# Dynamical density functional theory and its H theorem

## Problem 1. An equation for the density

**Lecturer:** Take $N$ identical Brownian particles in three dimensions, in a solvent at fixed temperature $T$, and write $\beta=1/k_BT$. Their motion is overdamped, with a constant diffusion coefficient $D$, mobility $\beta D$ and no hydrodynamic interactions. Their potential energy is

$$U=\sum_i V(\mathbf r_i,t)+\sum_{i<j}v(|\mathbf r_i-\mathbf r_j|),$$

where the external potential $V$ and the pair potential $v$ are smooth in space. The normalised probability density $P(\mathbf r_1,\dots,\mathbf r_N,t)$ is symmetric in the particle labels and obeys the Smoluchowski equation

$$\frac{\partial P}{\partial t}=D\sum_i\nabla_i\cdot\left[\nabla_iP+\beta P\,\nabla_iU\right].\tag{1}$$

Surface terms vanish, either because the box is periodic or because the densities decay fast enough at infinity. Find the equation of motion of the one-body density.

### Solution

**Student:** I define the one-body and pair densities as

$$\rho(\mathbf r_1,t)=N\int P\,d\mathbf r_2\cdots d\mathbf r_N,$$

$$\rho_2(\mathbf r_1,\mathbf r_2,t)=N(N-1)\int P\,d\mathbf r_3\cdots d\mathbf r_N.$$

Then I multiply (1) by $N$ and integrate over all positions except $\mathbf r_1$. Each term with $i\ge2$ is a divergence in an integrated variable and drops out. The term $i=1$ remains. But shouldn't its pair force carry a factor $1/2$, to avoid double counting?

**Lecturer:** No. The sum in $U$ contains each pair once, and particle 1 belongs to $N-1$ of those pairs. By the symmetry of $P$ they contribute equally, which produces the factor $N(N-1)$ in your definition of $\rho_2$. With $\nabla$ acting on $\mathbf r$, the result is

$$\frac{\partial\rho}{\partial t}=D\nabla\cdot\left[\nabla\rho+\beta\rho\nabla V+\beta\int\rho_2(\mathbf r,\mathbf r',t)\,\nabla v(|\mathbf r-\mathbf r'|)\,d\mathbf r'\right].\tag{2}$$

The three terms are diffusion, drift in the external field and drift under the forces of the other particles.

**Student:** Then I have one equation for two unknown functions, $\rho$ and $\rho_2$.

**Lecturer:** Yes. To close it we need a further premise that expresses the last integral through $\rho$.

## Problem 2. Closing the equation

**Lecturer:** Equilibrium density functional theory supplies the Helmholtz free energy functional

$$F[\rho]=k_BT\int\rho\left[\ln(\Lambda^3\rho)-1\right]d\mathbf r+F_{\rm ex}[\rho]+\int\rho V\,d\mathbf r.\tag{3}$$

Here $\Lambda$ is the thermal wavelength, and the excess part $F_{\rm ex}$ depends on $v$ and $T$ but not on $V$. Replace the pair forces in (2) by those of an equilibrium fluid with the same density profile, and express the result through $F$.

### Solution

**Student:** I object to the question. Our fluid is moving, so how can its profile be an equilibrium profile?

**Lecturer:** It can be one in a different potential. Freeze the time $t$. We assume that $\rho$ is positive and that there is a static potential $u(\mathbf r)$ in which a grand-canonical fluid, with the same $v$ and $T$ and with chemical potential $\mu_0$, has the equilibrium density $\rho(\mathbf r,t)$. By Mermin's uniqueness theorem the density fixes $u-\mu_0$. The pair density $\rho_2^{\rm eq}$ of this auxiliary fluid is therefore a functional of $\rho$. The fluid satisfies the Euler–Lagrange equation

$$k_BT\ln(\Lambda^3\rho)+\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r)}+u=\mu_0.\tag{4}$$

**Student:** That contains no pair density, and it brings in another unknown, $u$.

**Lecturer:** A second relation removes $u$. For each particle number, the Boltzmann weight $e^{-\beta U}$, with $u$ in place of $V$, makes every bracket in (1) vanish. Integrate the bracket with $i=1$ as in Problem 1. The outcome is linear in the one-body and pair densities, so it survives the average over particle numbers:

$$k_BT\,\nabla\rho+\rho\nabla u+\int\rho_2^{\rm eq}\,\nabla v\,d\mathbf r'=0.\tag{5}$$

**Student:** Then I take the gradient of (4), multiply by $\rho$ and subtract it from (5). Both $k_BT\,\nabla\rho$ and $\rho\nabla u$ cancel, leaving

$$\int\rho_2^{\rm eq}(\mathbf r,\mathbf r')\,\nabla v(|\mathbf r-\mathbf r'|)\,d\mathbf r'=\rho(\mathbf r)\,\nabla\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r)}.\tag{6}$$

**Lecturer:** Now put $\rho_2^{\rm eq}$ for $\rho_2$ in (2), and use $\nabla\rho=\rho\nabla\ln(\Lambda^3\rho)$. The three terms combine into

$$\frac{\partial\rho}{\partial t}=\frac{D}{k_BT}\,\nabla\cdot\left[\rho\,\nabla\frac{\delta F}{\delta\rho}\right].\tag{7}$$

This is the Marconi–Tarazona and Archer–Evans equation of dynamical density functional theory (DDFT). It is a continuity equation with the current $\mathbf j=-\beta D\rho\nabla\mu$, where the local chemical potential is

$$\mu(\mathbf r,t)\equiv\frac{\delta F}{\delta\rho}=k_BT\ln(\Lambda^3\rho)+\frac{\delta F_{\rm ex}}{\delta\rho}+V.$$

It therefore conserves $N$. By (4), $\mu=\mu_0+V-u$: the current is driven by the difference between the applied force and the force that would hold the present profile at rest.

**Student:** But two distributions $P$ can share the same $\rho$ and differ in $\rho_2$. You have not proved that the replacement is allowed.

**Lecturer:** It is a premise, called the adiabatic approximation, and it is added to (1). It assigns to the moving fluid of $N$ particles the pair forces of a grand-canonical equilibrium fluid with mean number $N$. Everything that follows is a statement about (7) and rests on this premise.

## Problem 3. The H theorem

**Lecturer:** Find the rate of change of $F$ along a solution of (7), and determine when it vanishes.

### Solution

**Student:** The chain rule gives $dF/dt=\int\mu\,\partial_t\rho\,d\mathbf r$. I insert (7) and integrate by parts, which gives $-\beta D\int\rho|\nabla\mu|^2d\mathbf r$. That cannot be positive. Yet I can raise $F$ by raising $V$ where the particles sit, so something is wrong.

**Lecturer:** Your chain rule omits the explicit time dependence of $V$ in (3). With it,

$$\frac{dF}{dt}=\int\rho\,\frac{\partial V}{\partial t}\,d\mathbf r-\Pi,\qquad \Pi\equiv\beta D\int\rho\,|\nabla\mu|^2\,d\mathbf r.\tag{8}$$

The first term is the power supplied by the field. The second, $\Pi$, is the dissipated power, and it is non-negative because $\rho>0$. While $V$ is constant in time, and with vanishing surface terms, we have the H theorem

$$\frac{dF}{dt}=-\frac{D}{k_BT}\int\rho\left|\nabla\frac{\delta F}{\delta\rho}\right|^2d\mathbf r\le0.\tag{9}$$

**Student:** What if I switch the potential suddenly at $t=0$?

**Lecturer:** The current stays finite, so the profile has no time to change during the switch. Then $F$ jumps by the work

$$W=\int\rho(\mathbf r,0)\left[V_{\rm new}-V_{\rm old}\right]d\mathbf r,\tag{10}$$

and afterwards (9) applies. Integrating (8) from just before the switch gives the balance $F_{\rm final}-F_{\rm initial}=W-W_{\rm diss}$, with $W_{\rm diss}=\int_0^\infty\Pi\,dt\ge0$.

**Student:** A decreasing $F$ still need not reach its lowest value.

**Lecturer:** Correct. On a connected region with $\rho>0$, the dissipation vanishes if and only if $\mu$ is uniform. That is the Euler–Lagrange equation of $F$ at fixed $N$, and each of its solutions is stationary under (7), whether it is a minimum or a saddle. If $F$ is strictly convex, there is at most one such solution, and it is the global minimum.

## Problem 4. Small density modes

**Lecturer:** Take a uniform fluid of density $\rho_0$ in a periodic box, assumed large enough to have bulk correlations. Let the uniform state be stable, with a positive and finite static structure factor $S(k)$. Linearise (7) in $\delta\rho=\rho-\rho_0$ and in a weak potential $V$, and find the decay rate of a mode. Use the convention $\hat f(\mathbf k)=\int f(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}d\mathbf r$.

### Solution

**Student:** The direct correlation function of the uniform fluid is defined by

$$c(|\mathbf r-\mathbf r'|)=-\beta\,\frac{\delta^2F_{\rm ex}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}\bigg|_{\rho_0}.$$

To first order, the chemical potential then changes by

$$\beta\,\delta\mu(\mathbf r)=\frac{\delta\rho(\mathbf r)}{\rho_0}-\int c(|\mathbf r-\mathbf r'|)\,\delta\rho(\mathbf r')\,d\mathbf r'+\beta V(\mathbf r).$$

Since $\nabla\mu$ is already of first order, the factor $\rho$ in the current becomes $\rho_0$, and $\partial_t\delta\rho=\beta D\rho_0\nabla^2\delta\mu$.

**Lecturer:** The Fourier transform turns the convolution into a product, and the Ornstein–Zernike relation gives $1-\rho_0\hat c(k)=1/S(k)$. Hence

$$\frac{\partial\,\delta\hat\rho}{\partial t}=-Dk^2\left[\frac{\delta\hat\rho}{S(k)}+\beta\rho_0\hat V\right].\tag{11}$$

For $V=0$, each mode with $k\ne0$ decays as $e^{-\Gamma t}$, at the rate

$$\Gamma(k)=\frac{Dk^2}{S(k)}.\tag{12}$$

**Student:** Why should a static quantity such as $S(k)$ set a rate?

**Lecturer:** Because it sets the free energy cost of the mode. Put $\rho=\rho_0(1+a\cos kx)$ with $|a|\ll1$ and $V=0$, so that $\delta\mu=k_BT\,(a/S)\cos kx$. The first-order change of $F$ vanishes, because $\delta\rho$ integrates to zero. The mean of $\cos^2kx$ is $1/2$, so to second order

$$\Delta F=\frac12\int\delta\rho\,\delta\mu\,d\mathbf r=\frac{Nk_BT\,a^2}{4S(k)}.\tag{13}$$

A small $S$ means a stiff mode, and by (12) the rate at fixed $D$ and $k$ is proportional to the stiffness $1/S(k)$.

**Student:** Then (9) has to give the same rate. Inserting $\delta\mu$ into $\Pi$, I find $\Pi=Nk_BT\,Dk^2a^2/(2S^2)$. This equals $2\Gamma\,\Delta F$, which is the loss rate of a quantity proportional to $a^2$ when $a$ decays at the rate $\Gamma$. The two results agree.

## Problem 5. Polymer coils released from a standing wave

**Lecturer:** Represent each polymer coil by its centre. Assume the Gaussian-core pair potential and the mean-field excess functional,

$$v(r)=\varepsilon\,e^{-r^2/R^2},\qquad F_{\rm ex}=\frac12\iint\rho(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,\rho(\mathbf r')\,d\mathbf r\,d\mathbf r',\tag{14}$$

with $\varepsilon>0$. The optical trap enters as a prescribed potential $V$ on the centres and leaves $T$, $D$ and $v$ unchanged. The assumed parameters are $\beta\varepsilon=$ 2, $R=$ 100 nm and $D=$ 2 µm²/s, and all numerical results belong to this model.

A solution with $\rho_0R^3=$ 0.5 has come to equilibrium in the standing-wave trap $V=A\cos kx$, with $\beta A=$ 0.2 and period $L=2\pi/k$. At $t=0$ the light is switched off. Find the density to first order in $A$, and the work and the dissipation to second order.

### Solution

**Student:** Two functional derivatives of (14) give $c=-\beta v$. The transform of $v$ is a product of three Gaussian integrals, $\hat v(k)=\pi^{3/2}\varepsilon R^3e^{-k^2R^2/4}$. Therefore

$$S(k)=\frac{1}{1+\pi^{3/2}\beta\varepsilon\,\rho_0R^3\,e^{-k^2R^2/4}}.\tag{15}$$

Before I go on, could the coils get stuck in some other stationary profile?

**Lecturer:** Not with this functional. Its second variation is

$$k_BT\int\frac{(\delta\rho)^2}{\rho}\,d\mathbf r+\iint\delta\rho(\mathbf r)\,v(|\mathbf r-\mathbf r'|)\,\delta\rho(\mathbf r')\,d\mathbf r\,d\mathbf r'.$$

The first term is positive. So is the second, since in Fourier space it weights $|\delta\hat\rho|^2$ with $\hat v>0$. Thus $F$ is strictly convex, and by Problem 3 the uniform profile is the one stationary state with the light off.

**Student:** With the light on, the bracket in (11) vanishes, so the initial amplitude is $a(0)=-\beta AS(k)$. The minus sign puts the coils in the potential wells. After the switch,

$$\rho(x,t)=\rho_0\left[1-\beta AS(k)\,e^{-Dk^2t/S(k)}\cos kx\right].\tag{16}$$

For three periods I obtain the following values, where the last column is the decay time without interactions.

| $L$ (nm) | $S(k)$ | $a(0)$ | $1/\Gamma$ (ms) | $1/Dk^2$ (ms) |
|---|---|---|---|---|
| 200 | 0.679 | −0.136 | 0.344 | 0.507 |
| 400 | 0.250 | −0.0499 | 0.506 | 2.03 |
| 800 | 0.173 | −0.0346 | 1.40 | 8.11 |

The interacting coils relax faster. Shouldn't they get in each other's way?

**Lecturer:** The mobility is $\beta D$ by premise, so the interaction acts through the driving force. Repulsion pushes coils from the crests into the troughs, in the same direction as diffusion. Equation (15) gives $S<1$ at every $k$, and this one factor reduces both the imprinted amplitude and its lifetime.

For the energies, (10) with $V_{\rm new}=0$ gives $W=-NAa(0)/2$. The dissipation is the whole of (13), evaluated at $a(0)$. Hence

$$W=\tfrac12N\beta A^2S(k),\qquad W_{\rm diss}=\tfrac14N\beta A^2S(k).$$

At this order, half of the work is dissipated, and the other half raises the equilibrium free energy.

## Problem 6. Polymer coils in a trap that is suddenly stiffened

**Lecturer:** Now put $N=$ 100 of the same coils in a single trap in unbounded space, with the assumed form $V=\kappa r^2/2$. Define the dimensionless stiffness $K=\beta\kappa R^2$ and the coupling $g=N\beta\varepsilon$, here equal to 200. At $t=0$ the stiffness is switched between the assumed values $K_0=$ 0.5 and $K_1=$ 2. Restrict the profile to the Gaussian form

$$\rho(\mathbf r,t)=\frac{N}{(2\pi wR^2)^{3/2}}\exp\left(-\frac{r^2}{2wR^2}\right),\tag{17}$$

and determine $w(t)$ from the second moment of (7), starting from the stationary width in the old trap. Find the radius of the cloud, its relaxation time, the work and the dissipation.

### Solution

**Student:** The excess chemical potential $\phi=\delta F_{\rm ex}/\delta\rho$ is the convolution of $v$ with (17):

$$\phi(r)=\frac{N\varepsilon}{(1+2w)^{3/2}}\exp\left(-\frac{r^2}{(1+2w)R^2}\right).$$

A Gaussian that changes its width has a flow velocity proportional to $\mathbf r$. The ideal term and the trap give such a velocity, but $\nabla\phi$ does not. So (17) does not solve (7).

**Lecturer:** It solves (7) for $\varepsilon=0$. For $\varepsilon>0$ it is an additional premise, on which the results of this problem rest. Multiply (7) by $r^2$ and integrate by parts:

$$\frac{d}{dt}\int r^2\rho\,d\mathbf r=-2\beta D\int\rho\,\mathbf r\cdot\nabla\mu\,d\mathbf r.$$

The integral on the left is $3NwR^2$. On the right, the product $\rho\phi$ is a Gaussian with integral $N^2\varepsilon(1+4w)^{-3/2}$ and variance $wR^2(1+2w)/(1+4w)$ along each axis. Also, $\mathbf r\cdot\nabla\phi=-2r^2\phi/[(1+2w)R^2]$. The ideal, trap and interaction terms then give, in that order,

$$\beta\int\rho\,\mathbf r\cdot\nabla\mu\,d\mathbf r=-3N+3NKw-6Ngw\,(1+4w)^{-5/2}.$$

The width therefore obeys

$$\frac{dw}{dt}=\frac{2D}{R^2}\,w\,[h(w)-K],\qquad h(w)=\frac1w+\frac{2g}{(1+4w)^{5/2}}.\tag{18}$$

The function $h$ falls strictly from infinity to zero. Each stiffness thus has one stationary width, given by $h(w_0)=K_0$ and $h(w_1)=K_1$. Because $K_1>K_0$, the width decreases monotonically from $w_0$ to $w_1$.

**Student:** You proved the H theorem for solutions of (7). After restricting the profile, you cannot simply quote it.

**Lecturer:** Then we prove it again. Inserting (17) into (3) gives, up to a constant independent of $w$ and $K$,

$$f(w,K)\equiv\frac{\beta F}{N}=-\frac32\ln w+\frac32Kw+\frac{g}{2(1+4w)^{3/2}}.\tag{19}$$

Its derivative is $\partial f/\partial w=-\tfrac32[h(w)-K]$. At fixed $K$, equation (18) then yields

$$\frac{df}{dt}=-\frac{3D}{R^2}\,w\,[h(w)-K]^2\le0.$$

The work (10) and the free energy lost after the switch are

$$\frac{\beta W}{N}=\frac32(K_1-K_0)\,w_0,\qquad\frac{\beta W_{\rm diss}}{N}=f(w_0,K_1)-f(w_1,K_1).$$

**Student:** Separating the variables in (18), I find the time at which $w$ has made half of its change:

$$t_{1/2}=\frac{R^2}{2D}\int_{(w_0+w_1)/2}^{w_0}\frac{dw}{w\,[K_1-h(w)]}.$$

Linearising (18) about $w_1$ gives the rate of the final exponential approach,

$$\Gamma_w=-\frac{2D}{R^2}\,w_1h'(w_1)=\frac{2D}{R^2}\left[\frac1{w_1}+\frac{20\,g\,w_1}{(1+4w_1)^{7/2}}\right].$$

Without interactions, $w_1=1/K_1$ and the rate is $2DK_1/R^2$. After Problem 5, I expect repulsion to increase it in any trap.

**Lecturer:** Subtract the two rates, using $K_1=h(w_1)$:

$$\Gamma_w-\frac{2DK_1}{R^2}=\frac{4Dg}{R^2}\,\frac{6w_1-1}{(1+4w_1)^{7/2}}.\tag{20}$$

Repulsion speeds up the final approach for $w_1>1/6$ and slows it for $w_1<1/6$. Our parameters give $w_0=$ 4.38 and $w_1=$ 2.07, so the first case applies. With the root-mean-square radius of the cloud equal to $R\sqrt{3w}$, the results are:

| Quantity | Gaussian-core coils | $\varepsilon=0$ |
|---|---|---|
| Initial radius (nm) | 362 | 245 |
| Final radius (nm) | 249 | 122 |
| $t_{1/2}$ (ms) | 0.575 | 0.866 |
| $1/\Gamma_w$ (ms) | 0.646 | 1.25 |
| $W/Nk_BT$ | 9.85 | 4.50 |
| $W_{\rm diss}/Nk_BT$ | 3.52 | 2.42 |

**Student:** So the repelling coils form a larger cloud, yet it settles sooner. The switch raises their free energy by 9.85 $k_BT$ per coil. The monotonic relaxation then dissipates 3.52 $k_BT$ per coil, and the remaining 6.33 $k_BT$ per coil is the difference $f(w_1,K_1)-f(w_0,K_0)$ between the stationary free energies in the two traps, in units of $k_BT$.

The final width $w_1$, set by the stiffness through $K_1=h(w_1)$, is varied in the plot, which shows $\Gamma_w$ for the Gaussian profile divided by the rate $2DK_1/R^2$ of non-interacting coils in the same trap, at the fixed couplings $g=$ 200, 20 and 2. All three curves cross unity at $w_1=1/6$, as (20) requires: repulsion slows the final approach of a narrower cloud and speeds up that of a wider one, and both effects grow with $g$. Our coils, with $g=$ 200 and $w_1=$ 2.07, lie on the fast side, at a ratio of 1.93.

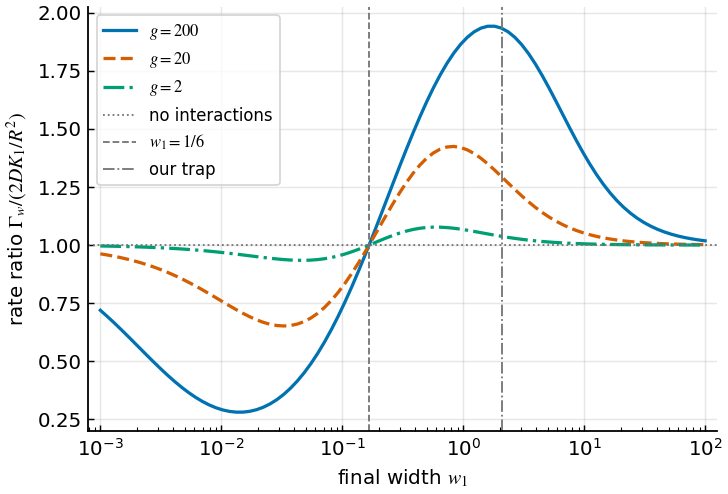

